\section{Two holes in a filled band: the Cini--Sawatzky line shape}

A core--valence--valence Auger transition fills a core hole, ejects an electron and leaves two holes in the valence band. For a band that is initially full, the Green's function of the two holes is a ladder of repeated scatterings. We sum this ladder, obtain the line shape, and find the energy and weight of the state that a strong repulsion splits off from the two-hole continuum.

\subsection{Premises}

Take one orbital per site on a Bravais lattice of $N$ sites with periodic boundary conditions. The electrons are described by
\begin{equation}
H=\sum_{ijs}h_{ij}\,c^\dagger_{is}c_{js}+U\sum_i n_{i\uparrow}n_{i\downarrow},\qquad U>0,
\end{equation}
where $s$ is the spin, $n_{is}=c^\dagger_{is}c_{is}$, and $h_{ij}$ is real, symmetric and translation invariant. The zero of one-electron energy is that of an electron at rest in vacuum. Let $|\Phi\rangle$ be the state with all $2N$ spin orbitals occupied. It is the vacuum of the hole operators $a^\dagger_{is}=c_{is}$, whose occupation numbers are $\nu_{is}=a^\dagger_{is}a_{is}=1-n_{is}$. Anticommuting the operators into normal order gives $H=E_\Phi+H_0+V$, with $E_\Phi=2\sum_i h_{ii}+NU$ and
\begin{equation}
H_0=\sum_{ijs}t_{ij}\,a^\dagger_{is}a_{js},\qquad
V=U\sum_i\nu_{i\uparrow}\nu_{i\downarrow},\qquad
t_{ij}=-h_{ij}-U\delta_{ij}.
\label{eq:cs-holes}
\end{equation}
Holes thus repel each other with the same $U$ as electrons. We measure many-body energies from $E_\Phi$.

Since $V$ annihilates every one-hole state, the energy needed to remove one electron is an eigenvalue of $H_0$, namely $\varepsilon_{\mathbf k}=\sum_{\mathbf R}t_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}$, where $t_{\mathbf R}$ is $t_{ij}$ for sites separated by $\mathbf R$. These energies already contain the Hartree potential of the full band, and from here on we treat them and $U$ as independent parameters. The one-hole density of states is $\rho(\varepsilon)=N^{-1}\sum_{\mathbf k}\delta(\varepsilon-\varepsilon_{\mathbf k})$. For $N\to\infty$ we assume that it is bounded, piecewise smooth and positive inside an interval $[\varepsilon_-,\varepsilon_+]$ of width $W$, and zero outside. Its mean and central moments are
\begin{equation}
\bar\varepsilon=\int\varepsilon\,\rho(\varepsilon)\,d\varepsilon=t_{\mathbf 0},\qquad
\mu_n=\int(\varepsilon-\bar\varepsilon)^n\rho(\varepsilon)\,d\varepsilon,\qquad
\sigma^2\equiv\mu_2=\sum_{\mathbf R\ne\mathbf 0}t_{\mathbf R}^2 .
\end{equation}

We distinguish two models. The \emph{periodic model} is Eq.~\eqref{eq:cs-holes} as it stands. The \emph{local model} has the same $H_0$ but keeps in $V$ the single term $i=0$, the site of the core hole. We solve the local model first.

For the Auger transition we assume that the decay is independent of the creation of the core hole, and we omit the lifetime width of the core level. The decay removes two electrons of opposite spin from the orbital at site $0$. Its matrix element and the density of outgoing states are constant across the line, and the outgoing electron does not interact with the holes. The valence state before the decay is $|\Phi\rangle$, because a full band has no other state to which the core-hole potential could couple it. The decay therefore prepares the normalized spin singlet
\begin{equation}
|d\rangle=a^\dagger_{0\uparrow}a^\dagger_{0\downarrow}|\Phi\rangle .
\end{equation}
If the core-hole state has energy $E_c$ and the two holes have energy $E$, the electron leaves with kinetic energy $E_{\rm kin}=E_c-E$. By the golden rule the spectrum is proportional to
\begin{equation}
D(E)=\sum_n|\langle n|d\rangle|^2\,\delta(E-E_n)=-\frac1\pi\,\mathrm{Im}\,G(E+i0),\qquad
G(z)=\langle d|(z-H_0-V)^{-1}|d\rangle ,
\label{eq:cs-spectrum}
\end{equation}
where $|n\rangle$ are the two-hole eigenstates with energies $E_n$, and $z$ is a complex energy.

\subsection{Summing the ladder}

In terms of Bloch states, $|d\rangle=N^{-1}\sum_{\mathbf k\mathbf q}a^\dagger_{\mathbf k\uparrow}a^\dagger_{\mathbf q\downarrow}|\Phi\rangle$. Each term is an eigenstate of $H_0$ with energy $\varepsilon_{\mathbf k}+\varepsilon_{\mathbf q}$, so the Green's function for $V=0$ is
\begin{equation}
G_0(z)=\frac1{N^2}\sum_{\mathbf k\mathbf q}\frac1{z-\varepsilon_{\mathbf k}-\varepsilon_{\mathbf q}}
=\int\frac{D_0(E')\,dE'}{z-E'},\qquad
D_0(E)=\int\rho(\varepsilon)\,\rho(E-\varepsilon)\,d\varepsilon .
\label{eq:cs-G0}
\end{equation}
The self-convolution $D_0$ has unit area and is positive between $E_-=2\varepsilon_-$ and $E_+=2\varepsilon_+$, a continuum of width $2W$.

The Hamiltonian conserves the number of holes. Among the two-hole states of the site basis, $\nu_{0\uparrow}\nu_{0\downarrow}$ equals one for $|d\rangle$ and zero for all others. In this sector the interaction of the local model is therefore $V=U|d\rangle\langle d|$. Insert it in the resolvent identity
\begin{equation}
(z-H_0-V)^{-1}=(z-H_0)^{-1}+(z-H_0)^{-1}\,V\,(z-H_0-V)^{-1}
\end{equation}
and take the expectation value in $|d\rangle$. The last term factorizes, which gives $G=G_0+G_0UG$ and hence
\begin{equation}
G(z)=\frac{G_0(z)}{1-UG_0(z)}=G_0+G_0\,T\,G_0,\qquad
T(z)=\frac{U}{1-UG_0(z)} .
\label{eq:cs-ladder}
\end{equation}
No expansion in $U$ was made, so Eq.~\eqref{eq:cs-ladder} holds in the local model at any coupling strength.

The series $T=U+UG_0U+\cdots$ is the hole--hole ladder. The absence of other diagrams follows from $a_{is}|\Phi\rangle=0$, which makes the free time-ordered hole propagator vanish for negative time differences. With an instantaneous, normal-ordered interaction, a self-energy insertion, a bubble or a pair of crossed rungs contains a line running backward in time, and so vanishes. In the parquet decomposition the two crossed channels thus contribute nothing, and the vertex irreducible in the hole--hole channel is the bare $U$.

\subsection{Line shape}

On the real axis, the identity $1/(x+i0)=\mathcal P(1/x)-i\pi\delta(x)$, with $\mathcal P$ the principal value, gives
\begin{equation}
G_0(E+i0)=I(E)-i\pi D_0(E),\qquad
I(E)=\mathcal P\!\int\frac{D_0(E')\,dE'}{E-E'} .
\end{equation}
This fixes the sign and normalization of the Hilbert transform $I$. Multiply the numerator and denominator of $G$ by $1-UG_0^*$. The numerator becomes $G_0-U|G_0|^2$, whose imaginary part is $-\pi D_0$, and the denominator becomes $|1-UG_0|^2$. For $E_-<E<E_+$, Eq.~\eqref{eq:cs-spectrum} then yields the Cini--Sawatzky line shape
\begin{equation}
D_{\rm c}(E)=\frac{D_0(E)}{[1-UI(E)]^2+[\pi UD_0(E)]^2} .
\label{eq:cs-shape}
\end{equation}
The subscript marks the continuum part of $D$. The denominator cannot vanish inside the continuum, where $D_0>0$. For $U\to0$ the spectrum reduces to the self-convolution of the one-hole density of states.

\subsection{The split-off state}

Outside the continuum $G_0$ is real, and $G$ has a pole at any energy $E_b$ with
\begin{equation}
UG_0(E_b)=1 .
\label{eq:cs-pole}
\end{equation}
Below $E_-$ the function $G_0$ is negative, so there is no solution. Above $E_+$ it is positive, tends to zero at infinity, and decreases monotonically because
\begin{equation}
G_0'(E)=-\int\frac{D_0(E')\,dE'}{(E-E')^2}<0 .
\label{eq:cs-slope}
\end{equation}
Its edge value is finite, since a density of states bounded by $\rho_{\max}$ gives $D_0(E)\le\rho_{\max}^2(E_+-E)$. There is consequently one pole above the continuum when
\begin{equation}
U>U_c=\frac1{G_0(E_+)},
\end{equation}
and none otherwise. Near the pole, $1-UG_0(z)\simeq-UG_0'(E_b)(z-E_b)$ and the numerator of $G$ equals $1/U$. For $U>U_c$ the full spectrum is therefore
\begin{equation}
D(E)=D_{\rm c}(E)+Z\,\delta(E-E_b),\qquad
Z=-\frac1{U^2G_0'(E_b)}=\frac{dE_b}{dU} .
\label{eq:cs-weight}
\end{equation}
The last equality follows by differentiating $G_0(E_b)=1/U$ with respect to $U$. By Eq.~\eqref{eq:cs-spectrum}, $Z$ is also the probability of finding both holes on site $0$ in the split-off state.

Two bounds follow. The Cauchy--Schwarz inequality applied to Eq.~\eqref{eq:cs-slope} gives $-G_0'(E_b)>G_0(E_b)^2=U^{-2}$, so $Z<1$. Next, $1/(E-E')$ is convex in $E'$ for $E'<E$, and $D_0$ has mean $2\bar\varepsilon$. Jensen's inequality then gives $G_0(E)>1/(E-2\bar\varepsilon)$ for $E\ge E_+$. Evaluated at $E_b$ and at $E_+$, it shows that
\begin{equation}
E_b>2\bar\varepsilon+U,\qquad U_c<E_+-2\bar\varepsilon<2W .
\label{eq:cs-bounds}
\end{equation}
Hopping pushes the pole above the atomic value $2\bar\varepsilon+U$, and $U>2W$ suffices to split it off for any band shape allowed by the premises.

\subsection{The quasi-atomic limit}

Let $x=z-2\bar\varepsilon$, and let $m_n$ be the central moments of $D_0$. A convolution is the distribution of a sum of two independent variables. The binomial theorem with $\mu_1=0$ therefore gives
\begin{equation}
m_1=0,\qquad m_2=2\sigma^2,\qquad m_3=2\mu_3,\qquad m_4=2\mu_4+6\sigma^4 .
\label{eq:cs-moments}
\end{equation}
The continuum lies within $2W$ of $2\bar\varepsilon$. For $|x|>2W$ we may thus expand the denominator in Eq.~\eqref{eq:cs-G0} as a geometric series and integrate term by term:
\begin{equation}
G_0=\frac1x+\frac{m_2}{x^3}+\frac{m_3}{x^4}+\frac{m_4}{x^5}+\cdots .
\end{equation}
Equation~\eqref{eq:cs-ladder} states that $G^{-1}=G_0^{-1}-U$. Inverting the series, we find
\begin{equation}
G^{-1}=x-U-\frac{m_2}{x}-\frac{m_3}{x^2}-\frac{m_4-m_2^2}{x^3}-\cdots .
\label{eq:cs-inverse}
\end{equation}

At fixed $U$ and large $x$ this gives $G=1/x+U/x^2+(U^2+m_2)/x^3+\cdots$. The coefficients are the moments of $D$ about $2\bar\varepsilon$, so
\begin{equation}
\int D\,dE=1,\qquad
\int E\,D\,dE=2\bar\varepsilon+U,\qquad
\int(E-2\bar\varepsilon-U)^2D\,dE=2\sigma^2 .
\label{eq:cs-sumrules}
\end{equation}
The repulsion shifts the centroid by $U$ and leaves the area and the variance unchanged.

Now take $U\gg W$. By Eq.~\eqref{eq:cs-bounds}, $x_b=E_b-2\bar\varepsilon$ exceeds $U$, so the expansion applies at the pole. Setting $G^{-1}=0$ and iterating from $x_b=U$ gives first $x_b\simeq U+m_2/U$. In the next iteration $m_2/x_b=m_2/U-m_2^2/U^3+\cdots$, and so
\begin{equation}
x_b=U+\frac{m_2}{U}+\frac{m_3}{U^2}+\frac{m_4-2m_2^2}{U^3}+O\!\left(\frac{W^5}{U^4}\right).
\label{eq:cs-xb}
\end{equation}
Inserting Eq.~\eqref{eq:cs-moments} and using $Z=dE_b/dU$, we obtain
\begin{align}
E_b&=2\bar\varepsilon+U+\frac{2\sigma^2}{U}+\frac{2\mu_3}{U^2}+\frac{2(\mu_4-\sigma^4)}{U^3}+O\!\left(\frac{W^5}{U^4}\right),
\label{eq:cs-Eb}\\
Z&=1-\frac{2\sigma^2}{U^2}-\frac{4\mu_3}{U^3}-\frac{6(\mu_4-\sigma^4)}{U^4}+O\!\left(\frac{W^5}{U^5}\right).
\label{eq:cs-Z}
\end{align}
The leading corrections depend on the band through its variance alone, and the terms in $\mu_3$ vanish for a symmetric band. The factor $2$ in $2\sigma^2$ counts the two holes, either of which can hop away from site $0$. By the first sum rule the continuum retains the weight $1-Z\simeq2\sigma^2/U^2$. The spectrum is thus a sharp line near the atomic energy, accompanied by a weak band at higher kinetic energy.

\subsection{Repulsion on every site}

In the periodic model the total momentum $\mathbf K$ of the pair is conserved. The doubly occupied sites combine into the orthonormal states
\begin{equation}
|\mathbf K\rangle=\frac1{\sqrt N}\sum_{\mathbf k}a^\dagger_{\mathbf k\uparrow}a^\dagger_{\mathbf K-\mathbf k\,\downarrow}|\Phi\rangle ,
\end{equation}
in terms of which $V=U\sum_{\mathbf K}|\mathbf K\rangle\langle\mathbf K|$ and $|d\rangle=N^{-1/2}\sum_{\mathbf K}|\mathbf K\rangle$. The interaction has rank one in each momentum sector, so the steps leading to Eq.~\eqref{eq:cs-ladder} apply sector by sector:
\begin{equation}
G_{\rm per}(z)=\frac1N\sum_{\mathbf K}\frac{G_0(\mathbf K,z)}{1-UG_0(\mathbf K,z)},\qquad
G_0(\mathbf K,z)=\frac1N\sum_{\mathbf k}\frac1{z-\varepsilon_{\mathbf k}-\varepsilon_{\mathbf K-\mathbf k}} .
\end{equation}
The local result is recovered if $G_0(\mathbf K,z)$ is replaced by its average over $\mathbf K$, which is $G_0(z)$.

In each sector the pair energy $\varepsilon_{\mathbf k}+\varepsilon_{\mathbf K-\mathbf k}$ has mean $2\bar\varepsilon$. Inserting the Fourier series of $\varepsilon_{\mathbf k}$ and averaging over $\mathbf k$ gives its variance,
\begin{equation}
m_2(\mathbf K)=2\sum_{\mathbf R\ne\mathbf 0}t_{\mathbf R}^2\,(1+\cos\mathbf K\cdot\mathbf R).
\end{equation}
By Eq.~\eqref{eq:cs-xb}, the pole becomes a band $E_b(\mathbf K)\simeq2\bar\varepsilon+U+m_2(\mathbf K)/U$ with weights $1-m_2(\mathbf K)/U^2$. The cosines average to zero over $\mathbf K$, so the average of $m_2(\mathbf K)$ is $2\sigma^2$. The centroid and total weight of this band therefore agree with Eqs.~\eqref{eq:cs-Eb} and \eqref{eq:cs-Z} through the terms in $\sigma^2$, while the line acquires a width of order $\sigma^2/U$.

\subsection{Illustration: a quasi-atomic LVV line}

Consider the LVV transition, in which the core hole lies in the L shell, for a model solid described by the local model. We assume a filled rectangular band, $\rho=1/W$ for $|\varepsilon-\bar\varepsilon|<W/2$. The assumed parameters are $W=3$~eV, $U=8$~eV, $\bar\varepsilon=10$~eV and $E_c=1000$~eV, and all numbers below are properties of this model.

The moments are $\sigma^2=W^2/12$, $\mu_3=0$ and $\mu_4=W^4/80$. With $y=(E-2\bar\varepsilon)/W$, the self-convolution is the triangle $D_0=(1-|y|)/W$ for $|y|<1$. Folding its two halves together gives $I=f(y)/W$, where
\begin{align}
f(y)&=\mathcal P\!\int_0^1(1-y')\left[\frac1{y-y'}+\frac1{y+y'}\right]dy'
=\mathcal P\!\int_0^1\left[\frac{1-y}{y-y'}+\frac{1+y}{y+y'}\right]dy'\nonumber\\
&=(y+1)\ln|y+1|+(y-1)\ln|y-1|-2y\ln|y| .
\end{align}
Since $f(1)=2\ln2$, the threshold is $U_c=W/(2\ln2)=2.16$~eV, which the assumed $U$ exceeds. For $y>1$ we have $f'(y)=\ln(1-y^{-2})$. With $u=U/W$, Eqs.~\eqref{eq:cs-pole} and \eqref{eq:cs-weight} become
\begin{equation}
u\,f(y_b)=1,\qquad Z=-\frac1{u^2\ln(1-y_b^{-2})},
\label{eq:cs-rect}
\end{equation}
and the expansions \eqref{eq:cs-Eb} and \eqref{eq:cs-Z} become
\begin{equation}
E_b-2\bar\varepsilon\simeq U+\frac{W^2}{6U}+\frac{W^4}{90U^3},\qquad
Z\simeq1-\frac{W^2}{6U^2}-\frac{W^4}{30U^4} .
\end{equation}
The table compares them with the numerical solution of Eq.~\eqref{eq:cs-rect}.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $E_b-2\bar\varepsilon$ (eV) & $Z$\\
\hline
Through the terms in $W^2$ & 8.1875 & 0.9766 \\
Through the terms in $W^4$ & 8.1893 & 0.9759 \\
Root of Eq.~\eqref{eq:cs-rect} & 8.1893 & 0.9759 \\
\hline
\end{tabular}
\end{center}

Numerical integration of Eq.~\eqref{eq:cs-shape} over the continuum gives the weight 0.0241, equal to $1-Z$ as Eq.~\eqref{eq:cs-sumrules} requires. At the centre of the continuum $f(0)=0$, so the repulsion multiplies the intensity there by $1/(1+\pi^2u^2)=0.0140$.

Equation~\eqref{eq:cs-shape} gives the whole continuum $D_{\rm c}$, which the figure shows against $y$ at fixed $W=3$~eV for $U=0$, $W/4$, $W/2$, $W$ and the assumed $U=8$~eV. Below $U_c=2.16$~eV the repulsion keeps the area at one and deforms the triangle into a peak that moves toward the upper edge $y=1$. For the two values above $U_c$ the continuum is much weaker, because the missing weight $Z$ lies in the split-off line at $y_b>1$, outside the range shown.

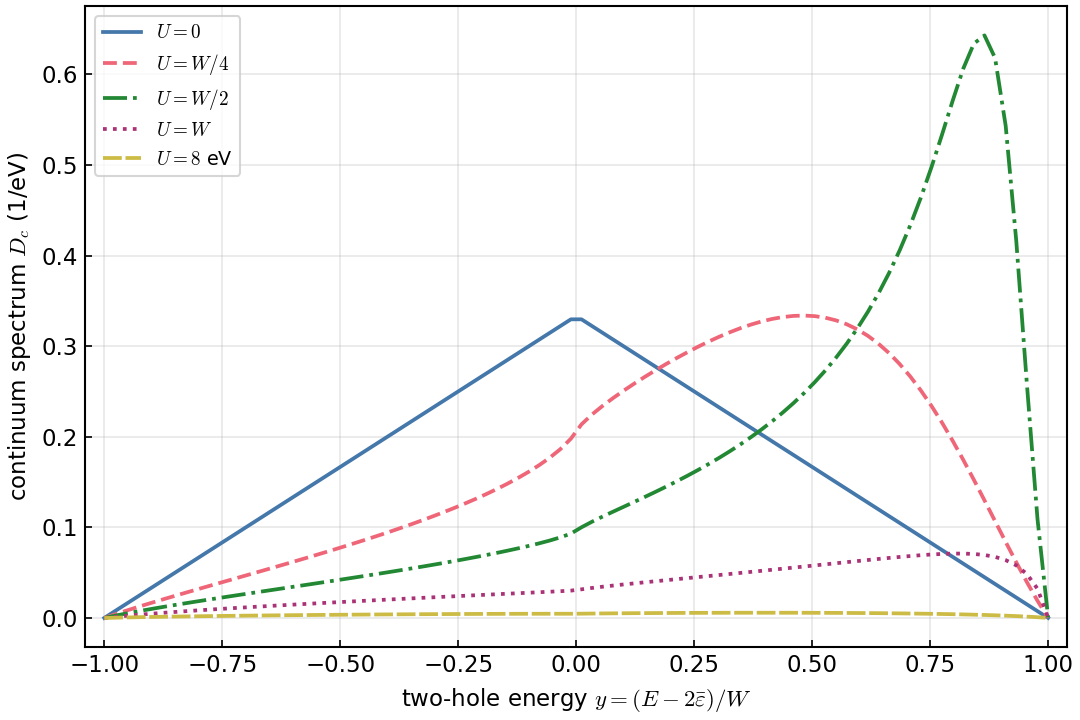

On the kinetic-energy scale the continuum extends from 977.0 to 983.0~eV. The split-off line lies at $E_c-E_b=971.81$~eV, which is 5.19~eV below the lower edge of the continuum. It carries 97.6\,\% of the LVV intensity, and hopping displaces it by 0.189~eV toward lower kinetic energy from the atomic position $E_c-2\bar\varepsilon-U$.